\section*{Premises and conventions}

I work with a connected network of $n+1$ nodes, numbered $0,\dots,n$, with $n\ge 1$. Node $0$ is ground and has potential zero; the other potentials form the vector $e$. Every branch joins two different nodes and is a linear resistor of finite conductance $g_k>0$, an ideal independent voltage source, or an ideal independent current source. Parallel branches are allowed.

I orient each branch from a first node to a second. Its voltage is the potential of the first node minus that of the second, and its current is positive when it flows through the element from the first node to the second. Where potentials and currents share one vector, I mean their numerical values in SI units.

A \emph{loop} is a closed path that repeats no branch and no node other than its starting point; two parallel branches form a loop. A \emph{cutset} is a set of branches whose removal disconnects the network, while the removal of any proper subset does not. Removing a branch leaves its nodes in place.

\section*{Problem 1. The modified nodal equations}

Write a square linear system for the node potentials and the currents of the $m$ voltage sources.

\paragraph{Solution.}
I define the reduced incidence matrix $A$, with one row for each node other than ground and one column for each branch. An entry is $+1$ if the branch leaves the node, $-1$ if it enters the node, and $0$ otherwise. The branch voltages are then $A^{T}e$, and Kirchhoff's current law is $Ai=0$ for the vector $i$ of branch currents. I sort the columns by element type, $A=(A_R\;A_V\;A_I)$.

With $G=\operatorname{diag}(g_k)$ the resistor currents are $GA_R^{T}e$. The current sources carry prescribed currents $J$. The voltage sources have prescribed voltages $E$, and I keep their currents $j$ as unknowns. The current law and the source constraints read
\begin{equation}\label{eq:laws}
A_RGA_R^{T}e+A_Vj+A_IJ=0,\qquad A_V^{T}e=E .
\end{equation}
With $Y=A_RGA_R^{T}$ this is the system $Mx=b$, where
\begin{equation}\label{eq:mna}
M=\begin{pmatrix}Y&A_V\\A_V^{T}&0\end{pmatrix},\qquad
x=\begin{pmatrix}e\\j\end{pmatrix},\qquad
b=\begin{pmatrix}-A_IJ\\E\end{pmatrix}.
\end{equation}
The modified nodal matrix $M$ is real, symmetric and of order $n+m$. The source values stand in $b$ and not in $M$, so they have no influence on whether $M$ is singular.

\section*{Problem 2. Splitting the kernel}

Show that $Mx=0$ separates into one condition on $e$ and one on $j$, neither of which contains a conductance.

\paragraph{Solution.}
The homogeneous equations are
\begin{equation}\label{eq:hom}
Ye+A_Vj=0,\qquad A_V^{T}e=0 .
\end{equation}
I multiply the first from the left by $e^{T}$. The term $e^{T}A_Vj=(A_V^{T}e)^{T}j$ vanishes by the second, which leaves
\begin{equation}\label{eq:power}
0=e^{T}Ye=\sum_k g_k\,(A_R^{T}e)_k^{2}.
\end{equation}
This sum is the power dissipated in the resistors. Since every $g_k$ is positive, each term must vanish, so $A_R^{T}e=0$. Then $Ye=0$, and the first equation of \eqref{eq:hom} reduces to $A_Vj=0$. Conversely, any $e$ with $A_R^{T}e=0$ and $A_V^{T}e=0$, combined with any $j$ with $A_Vj=0$, satisfies \eqref{eq:hom}. Writing $A_{RV}=(A_R\;A_V)$, I have
\begin{equation}\label{eq:split}
\ker M=\{(e,j):\ e\in\ker A_{RV}^{T},\ j\in\ker A_V\}.
\end{equation}
The two parts can be chosen independently, and both are fixed by incidence matrices. It remains to read each of them off the graph.

\section*{Problem 3. Undetermined potentials}

Find $\ker A_{RV}^{T}$ and show that it contains a nonzero vector if and only if some cutset consists of current sources alone.

\paragraph{Solution.}
For any set $S$ of branches, let $A_S$ hold the corresponding columns of $A$. Let $c_S$ be the number of connected components of the graph that has all $n+1$ nodes and the branches of $S$; an isolated node counts as a component.

The equation $A_S^{T}e=0$ says that the two ends of each branch in $S$ have the same potential. The potential is therefore constant on each component. It is zero on the component containing ground and arbitrary on each of the others, which I call floating. A basis of solutions consists of the indicator vectors $u$ of the floating components, equal to $1$ on the nodes of one such component and $0$ elsewhere. Hence
\begin{equation}\label{eq:comp}
\dim\ker A_S^{T}=c_S-1 .
\end{equation}

I now take for $S$ all resistors and voltage sources, and call its component count $c_{RV}$. The kernel is nontrivial precisely when $c_{RV}>1$, that is, when removing all current sources disconnects the network.

If a cutset of current sources exists, removing it disconnects the network, and removing the remaining current sources cannot reconnect it. Thus $c_{RV}>1$. Conversely, if $c_{RV}>1$, the current sources form a disconnecting set. Among its disconnecting subsets I choose one with the fewest branches. It is not empty, because the network is connected, and no proper subset of it disconnects the network. It is therefore a cutset of current sources.

\section*{Problem 4. Undetermined currents}

Show that $\ker A_V$ contains a nonzero vector if and only if some loop consists of voltage sources alone. Find a spanning set and the dimension of this kernel.

\paragraph{Solution.}
Given such a loop, I choose a direction around it and define a loop vector $z$. Its entry $z_k$ is $+1$ for a source oriented along that direction, $-1$ for a source oriented against it, and $0$ for a source outside the loop. This describes a unit current that enters and leaves each node of the loop once, so $A_Vz=0$ with $z\ne0$.

For the converse, let $A_Vj=0$ with $j\ne0$. With the ground row restored, each column of the incidence matrix sums to zero. The ground row is thus minus the sum of the other rows, and the currents $j$ balance at ground too. I call a source active if $j_k\ne0$. A single active source cannot balance at a node, so every node touched by an active source is touched by at least two.

I start along an active source and leave each node by an active source other than the one on which I arrived. There are finitely many nodes, so I reach some node a second time. At the first such repetition, the part of the walk between the two visits is a loop of voltage sources.

Let $z$ be the vector of that loop and $k$ one of its sources. The vector $j-j_kz_kz$ is again in the kernel. Its $k$th entry is zero, and it has no new active source. Repeating this subtraction ends at the zero vector, so the loop vectors span $\ker A_V$.

For the dimension I apply \eqref{eq:comp} to the set of voltage sources, with component count $c_V$. It gives $\operatorname{rank}A_V=n-(c_V-1)$, and the rank--nullity theorem gives
\begin{equation}\label{eq:loops}
\dim\ker A_V=m-n+c_V-1 .
\end{equation}

\section*{Problem 5. The topological condition}

State when $M$ is nonsingular. For singular $M$, find the source values for which a solution exists.

\paragraph{Solution.}
Combining \eqref{eq:split}, \eqref{eq:comp} and \eqref{eq:loops}, I obtain
\begin{equation}\label{eq:nullity}
\dim\ker M=(c_{RV}-1)+(m-n+c_V-1).
\end{equation}
Each bracket is the dimension of a space and cannot be negative. The sum vanishes precisely when both brackets do, and Problems 3 and 4 turn this into the result.

\begin{quote}
For a connected network of positive resistors and independent sources, the modified nodal matrix is nonsingular if and only if there is no loop made only of voltage sources and no cutset made only of current sources.
\end{quote}

When both conditions hold, $Mx=b$ has one solution for every choice of source values and positive conductances.

When one fails, I use the symmetry of $M$: its range is the orthogonal complement of its kernel. The kernel is spanned by the vectors $(0,z)$ and $(u,0)$. A solution therefore exists if and only if
\begin{equation}\label{eq:consistent}
z^{T}E=0\qquad\text{and}\qquad u^{T}A_IJ=0
\end{equation}
for every loop vector $z$ and every floating component $u$. The first equation is Kirchhoff's voltage law around a loop of sources. The second says that the current sources carry no net current out of a floating component.

If \eqref{eq:consistent} holds, any kernel vector can be added to a solution. By \eqref{eq:split} this changes no resistor voltage, but it shifts the potentials of floating components and the currents circulating in source loops. A singular network thus has either no solution or infinitely many.

\section*{Problem 6. Both obstructions in a small network}

A voltage source $E$ runs from node $1$ to ground. The conductance $g_1$ joins nodes $1$ and $2$, $g_2$ joins node $2$ to ground, and $g_3$ joins node $3$ to ground. A current source $J$ runs from node $2$ to node $3$. Solve the network, alter it to produce each obstruction, and decide whether positivity can be dropped from the premises.

\paragraph{Solution.}
For this network \eqref{eq:mna} becomes
\begin{equation}\label{eq:small}
\begin{pmatrix}g_1&-g_1&0&1\\-g_1&g_1+g_2&0&0\\0&0&g_3&0\\1&0&0&0\end{pmatrix}
\begin{pmatrix}e_1\\e_2\\e_3\\j\end{pmatrix}
=\begin{pmatrix}0\\-J\\J\\E\end{pmatrix}.
\end{equation}
Expanding along the last row and then the last column, I find $\det M=-(g_1+g_2)g_3$, which is nonzero for positive conductances. The solution is
\begin{equation}
e_1=E,\quad e_2=\frac{g_1E-J}{g_1+g_2},\quad e_3=\frac{J}{g_3},\quad
j=-\frac{g_1(g_2E+J)}{g_1+g_2}.
\end{equation}

If I remove $g_3$, the current source is a cutset by itself. Node $3$ floats, the kernel is spanned by $(0,0,1,0)^{T}$, and \eqref{eq:consistent} demands $J=0$. If I also put a second voltage source parallel to the first, then $n=3$, $m=2$, $c_{RV}=2$ and $c_V=3$. Equation \eqref{eq:nullity} gives a kernel of dimension two: one free potential and one free circulating current.

Finally I return to \eqref{eq:small} and allow $g_2=-g_1$. The determinant vanishes, with kernel vector $(0,1,0,g_1)^{T}$, although the graph has neither obstruction. The two nonzero terms of \eqref{eq:power} now cancel. Positivity therefore cannot simply be dropped.

\section*{Problem 7. An inductor directly across a voltage source at DC}

A supply of $E=0.8$~V feeds a model circuit consisting of a load with an assumed resistance $1/g=100~\Omega$ and an ideal inductor with an assumed inductance $L=10$~nH. All three elements run from node $1$ to ground. Does a DC operating point exist?

\paragraph{Solution.}
A DC operating point is a solution with all voltages and currents constant in time. The inductor law $v=L\,dj_L/dt$ then gives $v=0$ and leaves $j_L$ unknown, so the inductor enters \eqref{eq:mna} as a voltage source of value zero. It is parallel to the supply, and the two form a loop of voltage sources. By Problem 5 the matrix is singular.

With $j_V$ the supply current, the equations are
\begin{equation}\label{eq:dc}
\begin{pmatrix}g&1&1\\1&0&0\\1&0&0\end{pmatrix}
\begin{pmatrix}e_1\\j_V\\j_L\end{pmatrix}
=\begin{pmatrix}0\\E\\0\end{pmatrix}.
\end{equation}
Here $n=1$, $m=2$ and $c_{RV}=c_V=1$, so \eqref{eq:nullity} gives a kernel of dimension one. It is spanned by $(0,1,-1)^{T}$, a current circulating through supply and inductor. The loop vector is $z=(1,-1)^{T}$, and \eqref{eq:consistent} reduces to $E=0$.

For the given supply there is therefore no operating point: the second row demands $e_1=E$ and the third $e_1=0$. For $E=0$ there are infinitely many, with $e_1=0$ and arbitrary $j_L=-j_V$. Adding resistors between the existing nodes changes neither conclusion, because it leaves $A_V$, and with it the loop vector, unchanged.

To interpret both cases I integrate the inductor law with $v=E$:
\begin{equation}\label{eq:ramp}
j_L(t)=j_L(0)+\frac{Et}{L},\qquad j_V(t)=-gE-j_L(t).
\end{equation}
The model's inductor current rises at 0.0800~A/ns and has no steady value. For $E=0$ it stays at $j_L(0)$, an initial condition that \eqref{eq:dc} does not contain. This is the free parameter in the kernel.

\section*{Problem 8. Breaking the loop of supply and inductor}

Apply the topological condition to the circuit of Problem 7 in two altered forms: (a) at DC, with an assumed resistance $r=2~\Omega$ in series with the inductor; (b) without $r$, in a backward Euler time step of length $h=10$~ps. Relate each to the singular system \eqref{eq:dc}.

\paragraph{Solution.}
(a) I put $r$ between node $1$ and a new node $2$, and the inductor from node $2$ to ground. Every loop through the inductor now contains $r$, and there is no current source. Both conditions hold, so the matrix is nonsingular for every finite $r>0$. The system is
\begin{equation}\label{eq:series}
\begin{pmatrix}g+1/r&-1/r&1&0\\-1/r&1/r&0&1\\1&0&0&0\\0&1&0&0\end{pmatrix}
\begin{pmatrix}e_1\\e_2\\j_V\\j_L\end{pmatrix}
=\begin{pmatrix}0\\0\\E\\0\end{pmatrix},
\end{equation}
with determinant $1$ and solution
\begin{equation}
e_1=E,\qquad e_2=0,\qquad j_L=\frac{E}{r},\qquad j_V=-\Bigl(g+\frac1r\Bigr)E .
\end{equation}
For the model, $j_L=0.400$~A and $j_V=-0.408$~A. The negative sign means that the supply delivers power.

Starting from $j_L(0)=0$, the equation $L\,dj_L/dt=E-rj_L$ gives
\begin{equation}\label{eq:relax}
j_L(t)=\frac{E}{r}\bigl(1-\exp(-rt/L)\bigr),
\end{equation}
which approaches the operating point with time constant $L/r=5$~ns. As $r\to0$ at fixed $t$, \eqref{eq:relax} tends to the ramp \eqref{eq:ramp}, while the DC current $E/r$ diverges. The operating point of \eqref{eq:series} thus has no finite limit that could serve for the ideal inductor.

Time $t$ runs along the horizontal axis of the figure, where I compare the ramp \eqref{eq:ramp} with the current \eqref{eq:relax} for $r=1$, $2$ and $4~\Omega$, at fixed $E=0.8$~V, $L=10$~nH and $j_L(0)=0$. All curves start with the slope $E/L$, but those with a series resistance bend toward their operating points $E/r$. Halving $r$ doubles both the final current and the time constant, so the current follows the ramp for longer, while the ramp itself never levels off.

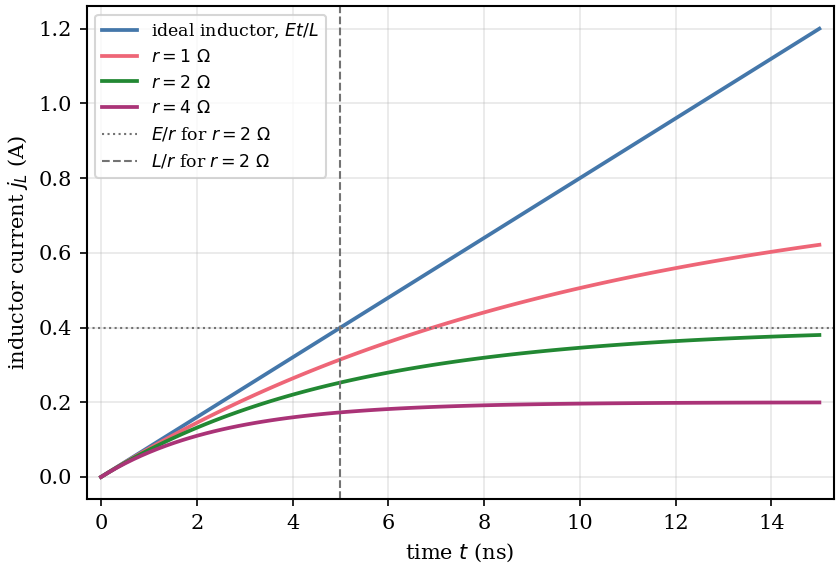

(b) I label the time steps by $p$ and replace $dj_L/dt$ by $(j_L^{(p+1)}-j_L^{(p)})/h$. The inductor law becomes
\begin{equation}\label{eq:euler}
j_L^{(p+1)}=j_L^{(p)}+\frac{h}{L}\,e_1^{(p+1)}.
\end{equation}
Within one step this is a positive conductance $h/L$ parallel to a current source of known value $j_L^{(p)}$. The supply is now the sole voltage source and cannot form a loop. Removing the current source leaves the two nodes connected, so there is no cutset of current sources. The step matrix is therefore nonsingular for every finite $h>0$:
\begin{equation}
\begin{pmatrix}g+h/L&1\\1&0\end{pmatrix}
\begin{pmatrix}e_1^{(p+1)}\\j_V^{(p+1)}\end{pmatrix}
=\begin{pmatrix}-j_L^{(p)}\\E\end{pmatrix},
\end{equation}
with determinant $-1$. Each step gives $e_1^{(p+1)}=E$, so \eqref{eq:euler} adds $hE/L=0.800$~mA to the inductor current. After 100 steps from zero current, at $t=1$~ns, the current is 80~mA. This is the value of the ramp \eqref{eq:ramp}, and it exceeds the 72.5~mA that \eqref{eq:relax} gives at the same time with the series resistance.

To compare with \eqref{eq:dc}, I keep the inductor current as a third unknown and use \eqref{eq:euler} as its equation:
\begin{equation}
\begin{pmatrix}g&1&1\\1&0&0\\1&0&-L/h\end{pmatrix}
\begin{pmatrix}e_1^{(p+1)}\\j_V^{(p+1)}\\j_L^{(p+1)}\end{pmatrix}
=\begin{pmatrix}0\\E\\-(L/h)\,j_L^{(p)}\end{pmatrix}.
\end{equation}
The determinant is $L/h$. As $h\to\infty$ at fixed $j_L^{(p)}$, it tends to zero and the system becomes \eqref{eq:dc}. The inductor is then again a source of zero voltage in a loop with the supply, and for $E\ne0$ the equations have no solution.